# Appendix: Antisite disorder from random refilling in a 1:1 compound

An ion beam empties lattice sites of a compound AB and lets them fill again. A refilled site may receive the wrong kind of atom, and heat may put the right one back. The problems below derive the antisite fraction that results and apply it to a model of 3C-SiC implanted with silicon.

**Conventions.** The crystal has equal numbers of A sites and B sites. An antisite is an A site that holds a B atom or a B site that holds an A atom, and $a$ is the fraction of all sites that are antisites. Thus $a=0$ is perfect order and $a=1/2$ is random occupation. The ion flux is $J$, the time is $t$ and the fluence is $\Phi=Jt$ at constant flux. The cross-section $s$ counts every refill of a site, with the right or the wrong atom, so that a given site is refilled at the rate $k=sJ$. All quantities refer to one depth.

**Premises.**

1. The lattice sites stay defined throughout the implant, and a vacated site is filled again at once.
2. Sites of both kinds are vacated with the same cross-section, whatever atom they hold.
3. The refilling atom is drawn at random from the displaced atoms.
4. Refills form a Poisson process, and different sites have independent histories.
5. Each antisite is put right by heat at the constant rate $g$, equal on both sublattices.
6. The implanted atoms are left out of the count, so the composition stays 1:1.

## Problem 1. The supply of displaced atoms

Let $a_A$ be the fraction of A sites that hold B atoms, and $a_B$ the fraction of B sites that hold A atoms. Show that $a_A=a_B$, and find the probability that a refill creates or leaves an antisite.

**Solution.** Let there be $N$ sites of each kind. The A atoms sit on A sites, $N(1-a_A)$ of them, and on B sites, $Na_B$ of them. The composition fixes their total at $N$:

$$N(1-a_A)+Na_B=N\quad\Rightarrow\quad a_A=a_B=a .$$

Since all sites are vacated with equal probability, the fraction of A atoms among the displaced atoms is

$$p_A=\frac{(1-a_A)+a_B}{2}=\frac12 .$$

The fraction of B atoms is therefore also $1/2$. A refilled site of either kind receives the wrong atom with probability $1/2$, whatever the degree of disorder already present. The cross-section for a refill with the wrong atom is $s/2$.

## Problem 2. Refilling without thermal reordering

Set $g=0$ and start from perfect order. Find $a$ as a function of fluence.

**Solution.** The number $n$ of refills of one site has a Poisson distribution with mean $m=sJt=s\Phi$. With $n=0$ the site keeps its right atom. With $n\ge1$ its occupant is the atom that arrived last, which is wrong with probability $1/2$. Hence

$$a=\frac12\sum_{n=1}^{\infty}\frac{m^n e^{-m}}{n!}=\frac12\left(1-e^{-s\Phi}\right).$$

The fraction starts with the slope $s/2$ in fluence and tends to $1/2$, the value of random occupation. Without reordering, flux and time enter through their product alone.

## Problem 3. Refilling with thermal reordering

Now let $g>0$. Derive $a(t)$ from an ordered start, first by following one site and then from a rate equation.

**Solution.** A site is an antisite at time $t$ if three things hold for some earlier moment $t-u$:

- a refill with the wrong atom took place in the interval $du$ there, with probability $(k/2)\,du$;
- no further refill came during the time $u$, with probability $e^{-ku}$;
- heat did not put the site right during the time $u$, with probability $e^{-gu}$.

The last refill happens at one moment, so the contributions exclude each other and add:

$$a(t)=\frac{k}{2}\int_0^t e^{-(k+g)u}\,du .$$

With $k=sJ$ the integral gives

$$\boxed{a(t)=\frac{sJ}{2(sJ+g)}\left\{1-\exp[-(sJ+g)t]\right\}}$$

The rate equation leads to the same law. Refills turn right sites into antisites at the rate $(k/2)(1-a)$ and antisites into right sites at the rate $(k/2)a$. Heat removes antisites at the rate $ga$. Therefore

$$\frac{da}{dt}=\frac{k}{2}(1-a)-\frac{k}{2}a-ga=\frac{k}{2}-(k+g)a .$$

Multiplication by $e^{(k+g)t}$ turns this into

$$\frac{d}{dt}\left[a\,e^{(k+g)t}\right]=\frac{k}{2}e^{(k+g)t},$$

and integration from $a(0)=0$ returns the boxed law. The plateau is

$$a_\infty=\frac{sJ}{2(sJ+g)},$$

and it is approached with the time constant $1/(sJ+g)$. Reordering thus lowers the plateau and shortens the approach to it.

## Problem 4. Flux at fixed fluence

Two implants reach the same fluence at different fluxes. Which one leaves more antisites? Show also how $s$ and $g$ follow from a curve of $a$ against fluence taken at one flux.

**Solution.** Put $u=\varphi/J$ in the integral of Problem 3:

$$a(\Phi,J)=\frac{s}{2}\int_0^{\Phi}\exp\left[-\left(s+\frac{g}{J}\right)\varphi\right]d\varphi .$$

For $g>0$ and $\varphi>0$ the integrand grows with $J$. At fixed fluence the larger flux therefore leaves more antisites. As $J\to\infty$ the integral tends to the result of Problem 2, which is its upper bound.

At $\Phi=0$ the slope of the curve is

$$\left.\frac{\partial a}{\partial\Phi}\right|_{0}=\frac{s}{2},$$

which does not contain $g$ and so yields $s$. The plateau then yields the reordering rate:

$$g=sJ\,\frac{1-2a_\infty}{2a_\infty}.$$

## Problem 5. A beam that arrives in passes

A scanned beam strikes a given spot during a fraction $f$ of each period $\tau$, with the flux $J/f$, and is absent for the rest. Its mean flux is $J$. Find the antisite fraction $a_n$ at the end of the $n$th exposure, and the limit of short periods.

**Solution.** During an exposure the refill rate is $k_p=k/f$. The rate equation carries a starting value $a_i$ into

$$A(1-x)+x\,a_i,\qquad A=\frac{k_p}{2(k_p+g)},\qquad x=e^{-(k_p+g)f\tau}.$$

Between exposures the fraction shrinks by the factor $y=e^{-g(1-f)\tau}$. The values at the ends of successive exposures obey

$$a_{n}=A(1-x)+xy\,a_{n-1},\qquad a_0=0,$$

which is a geometric series:

$$a_n=A\,\frac{1-x}{1-xy}\left[1-(xy)^n\right].$$

Since $k_pf=k$, the exponents combine to $xy=e^{-(k+g)\tau}$. The bracket is then $1-e^{-(k+g)n\tau}$, the same time factor as under a steady beam of flux $J$ at $t=n\tau$. For $\tau\to0$ at fixed $f$,

$$A(1-x)\to\frac{k\tau}{2},\qquad 1-xy\to(k+g)\tau,$$

so the prefactor tends to $k/[2(k+g)]$. In this limit the boxed law holds for the scanned beam with $J$ read as the mean flux.

## Problem 6. Bonds between like atoms

In the zinc-blende lattice each nearest-neighbour bond joins an A site to a B site. Find the fraction $b$ of bonds that join like atoms.

**Solution.** A bond joins like atoms if one of its two sites is an antisite and the other is not. Both sites have the antisite probability $a$ and independent histories, so

$$b=a(1-a)+(1-a)a=2a(1-a).$$

One term belongs to A–A bonds and the other to B–B bonds. Each kind makes up the fraction $a(1-a)$ of all bonds. At $a=1/2$ half of all bonds join like atoms.

## Problem 7. A model of 3C-SiC implanted with silicon

Silicon ions strike 3C-SiC at 300 °C with a mean flux of 10¹² cm$^{-2}$ s$^{-1}$ up to a fluence of 10¹⁵ cm$^{-2}$. The model uses an assumed refill cross-section $s$ of 5 × 10⁻¹⁶ cm$^2$. Its reordering rate follows the Arrhenius form

$$g=\nu\exp\left(-\frac{E_b}{k_BT}\right),$$

with an assumed attempt frequency $\nu$ of 10¹³ s$^{-1}$ and an assumed effective barrier $E_b$ of 1.9 eV. Here A is silicon and B is carbon.

(a) Find the antisite fraction at the end of the implant.
(b) Compare it with implants of the same fluence at a tenth of the flux and at ten times the flux.
(c) The beam passes each spot once every 2 s and exposes it for a fraction 0.05 of that period. How far does this shift the result of (a)?
(d) Find the fraction of carbon–carbon bonds.
(e) At which temperature do refilling and reordering have equal rates?

**Solution.** (a) Since 0 °C is 273.15 K, the temperature is 573.15 K. The two rates are

- refilling: $sJ$ = 5.00 × 10⁻⁴ s$^{-1}$;
- reordering: $g$ = 1.96 × 10⁻⁴ s$^{-1}$.

The implant lasts $\Phi/J$ = 1000 s, and the exponent $(sJ+g)t$ reaches 0.696. The plateau is $a_\infty$ = 0.359. The boxed law gives

$a$ = 0.180

at the end of the implant. By Problem 1 this is both the fraction of silicon sites that hold carbon and the fraction of carbon sites that hold silicon.

(b) The cross-section, the temperature and the fluence stay the same, while the flux and the duration change:

| Mean flux (cm$^{-2}$ s$^{-1}$) | Duration (s) | Plateau $a_\infty$ | Final $a$ |
|---|---|---|---|
| 1.00 × 10¹¹ | 10000 | 0.101 | 0.0928 |
| 10¹² | 1000 | 0.359 | 0.180 |
| 1.00 × 10¹³ | 100 | 0.481 | 0.195 |

The final fraction rises with flux, as Problem 4 requires. All three values lie below 0.197, the result of Problem 2 for this fluence without reordering.

At low fluence the curves for all three fluxes run together with the one for no reordering, and the curve for the smallest flux is the first to fall away from it. Plotted is the antisite fraction $a$ against the fluence $\Phi$ at 300 °C, with $s$, $\nu$ and $E_b$ held at the values of the model. At high fluence each curve levels off at its own plateau, which is higher for a larger flux.

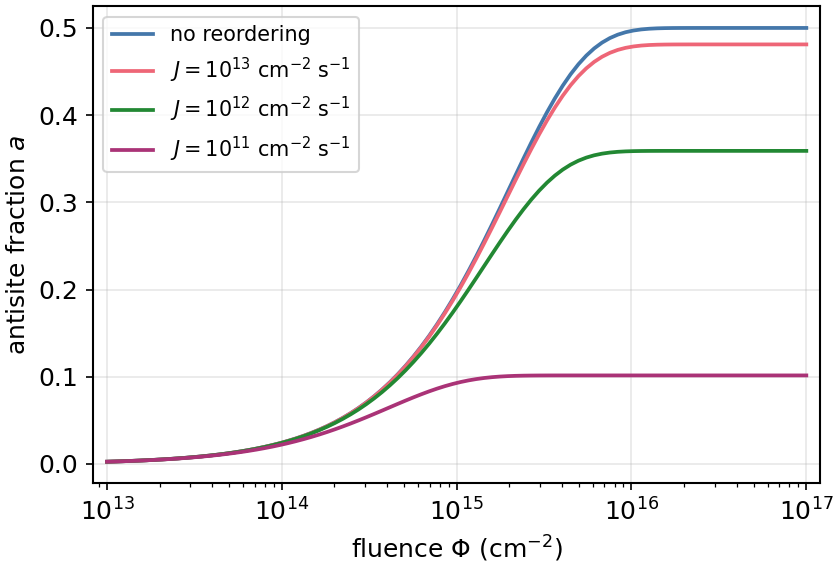

(c) The implant consists of 500 passes. The time factor in Problem 5 is that of the steady beam, so the relative shift at the end of the last exposure comes from the prefactor alone:

$$\frac{a_n}{a(n\tau)}-1=\frac{A(1-x)}{a_\infty(1-xy)}-1 .$$

Its value is 0.0187 percent. For this model the steady-beam law with the mean flux reproduces the scanned implant to better than one part in a thousand.

(d) Problem 6 gives the fraction $a(1-a)$ = 0.148 for carbon–carbon bonds. Silicon–silicon bonds have the same fraction, and together they make up 0.295 of all bonds.

(e) Setting $g=sJ$ gives

$$T^*=\frac{E_b}{k_B\ln[\nu/(sJ)]},$$

which is 587 K, or 314 °C. At $T^*$ the plateau is $1/4$, half the value of random occupation. The implant temperature lies below $T^*$, so refilling is the faster process in (a). A larger flux reduces the logarithm and moves $T^*$ upwards.

The numbers in (a) to (e) rest on the assumed $s$, $\nu$ and $E_b$ and are results of the model. Within its premises, the antisite fraction at a given fluence is set by $s\Phi$ and the ratio $g/(sJ)$:

$$a=\frac{1}{2[1+g/(sJ)]}\left\{1-\exp\left[-\left(1+\frac{g}{sJ}\right)s\Phi\right]\right\}.$$